# Siloxane conversion limit set by trapped water

Two silanol groups at a bonded interface condense to a siloxane bridge and release one water molecule:

$$\mathrm{SiOH}+\mathrm{SiOH}\;\rightleftharpoons\;\mathrm{Si{-}O{-}Si}+\mathrm{H_2O}.$$

If the interface is closed, the released water stays and drives the reverse reaction. Water trapped at the start does the same. The equilibrium conversion then follows from one equilibrium constant and one composition variable. A single oxygen atom with two bonds, each ending on hydrogen or silicon, is enough to reproduce this limit.

## Premises and conventions

The closed interface initially holds $N$ pairs of silanols and $wN$ water molecules, with $w\ge 0$. The pairs are a unit of counting: any two silanols may condense. Let $x$ be the fraction of pairs condensed at equilibrium, without regard to which wafers the bridges join. The amounts per initial pair are

- siloxane: $x$
- silanol: $2(1-x)$
- water: $w+x$

Their sum is $2+w$ for every $x$, because the reaction turns two species into two. Silanol, siloxane and water are taken to mix ideally at fixed temperature and pressure. With mole fractions as activities, the equilibrium constant is

$$K_x=\frac{x(w+x)}{[2(1-x)]^2}.$$

The constant used below absorbs the factor 4:

$$K\equiv\frac{x(w+x)}{(1-x)^2},\qquad K_x=\frac{K}{4}. \tag{1}$$

Thus $K=1$ means $K_x=1/4$, or a standard reaction Gibbs energy of $RT\ln 4$ in the mole-fraction convention.

## The general statement

With $b=K+w/2$, clearing the denominator in (1) gives

$$(K-1)x^2-2bx+K=0.$$

A quarter of the discriminant is $b^2-K(K-1)=w^2/4+K(1+w)$. Write $d=\sqrt{w^2/4+K(1+w)}$. For $K\neq 1$ the physical root is

$$x=\frac{b-d}{K-1}. \tag{2}$$

The right side of (1) rises from zero to infinity as $x$ goes from 0 to 1, so there is one root in this interval. Multiplying numerator and denominator of (2) by $b+d$ identifies it:

$$x=\frac{K}{b+d}. \tag{3}$$

This form is positive and less than 1, and it is regular at $K=1$. There $b=d=1+w/2$, and

$$x=\frac{1}{2+w}\qquad(K=1). \tag{4}$$

For two water molecules per silanol pair, $w=2$ and $x=1/4$.

## The smallest model: one oxygen, two arms

Each oxygen that takes part in the reaction has two arms. An arm ends on hydrogen (H) or on silicon of the solid (Si). The three species are the three possible occupations:

- H and H: water
- H and Si, in either order: silanol
- Si and Si: siloxane

Condensation exchanges ends between two oxygens. It conserves the number of oxygens, the number of H ends and the number of Si ends. Per initial pair there are $2+w$ oxygens and two Si ends, so the mean number of Si ends per oxygen is $2/(2+w)$.

Let $a_W$, $a_S$ and $a_X$ be the statistical weights of one labelled arrangement of water, silanol and siloxane. Divide all weights by $a_W$, and let a fugacity $z$, which absorbs $a_S/a_W$, set the mean number of Si ends. The four states then have these weights:

| First arm | Second arm | Species | Weight |
|---|---|---|---|
| H | H | water | $1$ |
| H | Si | silanol | $z$ |
| Si | H | silanol | $z$ |
| Si | Si | siloxane | $Kz^2$ |

Here

$$K=\frac{a_Xa_W}{a_S^2}.$$

This is the constant in (1). The species probabilities are $P_W=1/\Xi$, $P_S=2z/\Xi$ and $P_X=Kz^2/\Xi$, with $\Xi=1+2z+Kz^2$, so that $P_XP_W/P_S^2=K/4=K_x$. The factor 4 comes from the two orders in which a silanol can be arranged.

### Closed-form solution

The composition condition is

$$\frac{2(z+Kz^2)}{1+2z+Kz^2}=\frac{2}{2+w}.$$

Cross-multiplication gives $K(1+w)z^2+wz-1=0$, whose positive root is

$$z=\frac{d-w/2}{K(1+w)}. \tag{5}$$

The number of siloxanes per initial pair is $x=(2+w)P_X$. The composition condition also gives $\Xi=(2+w)(z+Kz^2)$. Therefore

$$x=\frac{Kz^2}{z+Kz^2}=\frac{Kz}{1+Kz}. \tag{6}$$

Equation (6) has a direct meaning: $x$ is the probability that an oxygen holding silicon on one chosen arm also holds silicon on the other.

To compare with the general statement, note that (6) gives $x/(1-x)=Kz$. The ratio of water to silanol gives $(w+x)/(1-x)=2P_W/P_S=1/z$. The product of these two ratios is $K$, which is (1). The four-state model therefore reproduces the mass-action result for every $K>0$ and $w\ge0$.

### The case $K=1$

At $K=1$ the partition function factorises, $\Xi=(1+z)^2$. The two arms are independent, and each ends on silicon with probability

$$p=\frac{z}{1+z}=\frac{1}{2+w}.$$

By (6), $x=p$. The conversion at $K=1$ is thus the fraction of all arms that end on silicon. Water lowers it by adding arms that end on hydrogen.

For $w=2$, equation (5) gives $z=1/3$, and hence $p=1/4$. Each initial pair corresponds to four oxygens, so the amounts per pair are four times the probabilities:

| Species | Probability per oxygen | Amount per initial pair |
|---|---:|---:|
| water | 0.5625 | 2.25 |
| silanol | 0.375 | 1.50 |
| siloxane | 0.0625 | 0.250 |

The silanol amount is $2(1-x)$ and the water amount is $2+x$, as the reaction requires. Substitution in (1) gives

$$K=\frac{(1/4)(9/4)}{(3/4)^2}=1.$$

### Other equilibrium constants

The next table keeps $w=2$ and uses assumed values of $K$. The model column is computed from the siloxane probability with $z$ from (5). The last column uses (2), or (4) in the row $K=1$.

| $K$ | $z$ | $x$, four-state model | $x$, general formula |
|---:|---:|---:|---:|
| 0.25 | 0.431 | 0.0972 | 0.0972 |
| 1 | 0.333 | 0.250 | 0.250 |
| 4 | 0.217 | 0.465 | 0.465 |
| 100 | 0.0545 | 0.845 | 0.845 |

The row $K=4$ is the case $K_x=1$. Reading a mole-fraction constant of 1 as $K=1$ would therefore give the wrong conversion.

## From one oxygen to a closed interface

The fugacity fixes the mean composition of one oxygen, whereas a closed interface fixes the total numbers of ends. The two descriptions agree for a large interface. To show this, let $n$ be the number of siloxanes among $M=(2+w)N$ oxygens, with $wN$ an integer. Counting the arrangements of labelled oxygens gives the weight

$$\Omega(n)\propto\frac{4^{N-n}K^n}{n!\,[2(N-n)]!\,(wN+n)!}.$$

Successive weights have the ratio

$$\frac{\Omega(n+1)}{\Omega(n)}=\frac{K(N-n)(N-n-\frac12)}{(n+1)(wN+n+1)}.$$

This ratio decreases with $n$, so the distribution has a single peak. For $N\to\infty$ at fixed $x=n/N$, the ratio tends to $K(1-x)^2/[x(w+x)]$. It equals 1 where (1) holds. At any fixed distance in $x$ from this point, the weights fall at least geometrically on moving further away, so the mean conversion tends to the root of (1).

At $K=1$ the finite interface can also be solved in closed form. There are two Si ends per initial pair and two arms per oxygen, and all placements of the Si ends on the arms are equally likely. A given oxygen has silicon on both arms with probability

$$\frac{N}{M}\,\frac{N-\frac12}{M-\frac12}.$$

Multiplying by $M/N$ gives the mean conversion

$$\langle x\rangle_N=\frac{N-\frac12}{N(2+w)-\frac12}. \tag{7}$$

For one pair and two waters there are eight arms and 28 placements of the two Si ends. Four placements put both ends on the same oxygen, so $\langle x\rangle_1=1/7$. Ten pairs give 0.2405, and the limit $N\to\infty$ is $1/4$. The difference arises because one Si end, once placed, leaves fewer Si ends for the remaining arms. In the four-state model the fugacity removes this depletion.

## What sets the conversion limit

Differentiating the logarithm of (1) at fixed $K$ gives

$$\frac{\partial x}{\partial w}=-\frac{x(1-x)}{w+2x+wx}<0. \tag{8}$$

Trapped water lowers the conversion at every finite $K>0$. At $K=1$ and $w=2$ the slope is $-1/16$ per water molecule per pair.

An initially dry closed interface also has a limit. Setting $w=0$ in (3) gives

$$x=\frac{\sqrt K}{1+\sqrt K},$$

which is $1/2$ at $K=1$. Here the water released by the reaction sets the limit. Two initial waters per pair halve this conversion to $1/4$.

In the opposite limit, $w\to\infty$ at fixed $K$, equation (3) gives $wx\to K$. The conversion then falls as $K/w$.

Between $w=0$ and $w=10$, the conversion falls from 0.909 to 0.722 at $K=$ 100, but from 0.500 to 0.0833 at $K=$ 1. The figure shows $x$ from (3) against the initial water $w$, with $K$ held fixed along each curve at one of the four values tabulated above. Every curve falls throughout, and a larger $K$ gives a higher conversion at every $w$.

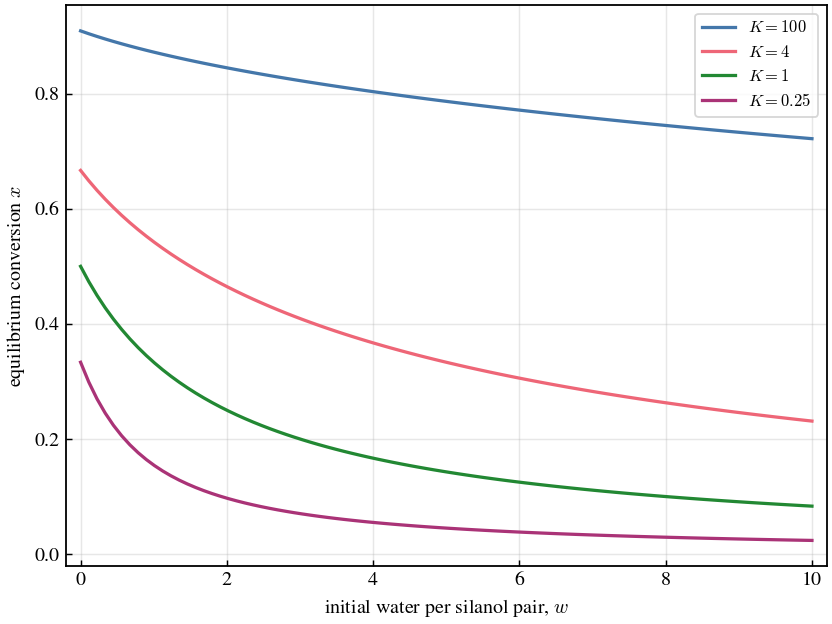

Suppose now that $r$ water molecules per initial pair are removed and the interface equilibrates again. The water amount becomes $w-r+x$, so $w$ is replaced by $w-r$ in (1). At $K=1$,

$$x=\frac{1}{2+w-r},\qquad 0\le r<1+w. \tag{9}$$

The upper bound $1+w$ is the initial water plus the one molecule that each pair can release. With $w=2$, a conversion of $1/2$ requires $r=2$. A target of $x=$ 0.9 requires $r=$ 2.89, out of a total of 3. Complete conversion is approached as $r\to 1+w$, when all the water leaves.

Within the premises of ideal mixing, a closed interface and equilibrium, the result for two water molecules per silanol pair and $K=1$ is

$$\boxed{x=\frac14}$$

One quarter of the silanol pairs are condensed, and three quarters remain as silanol.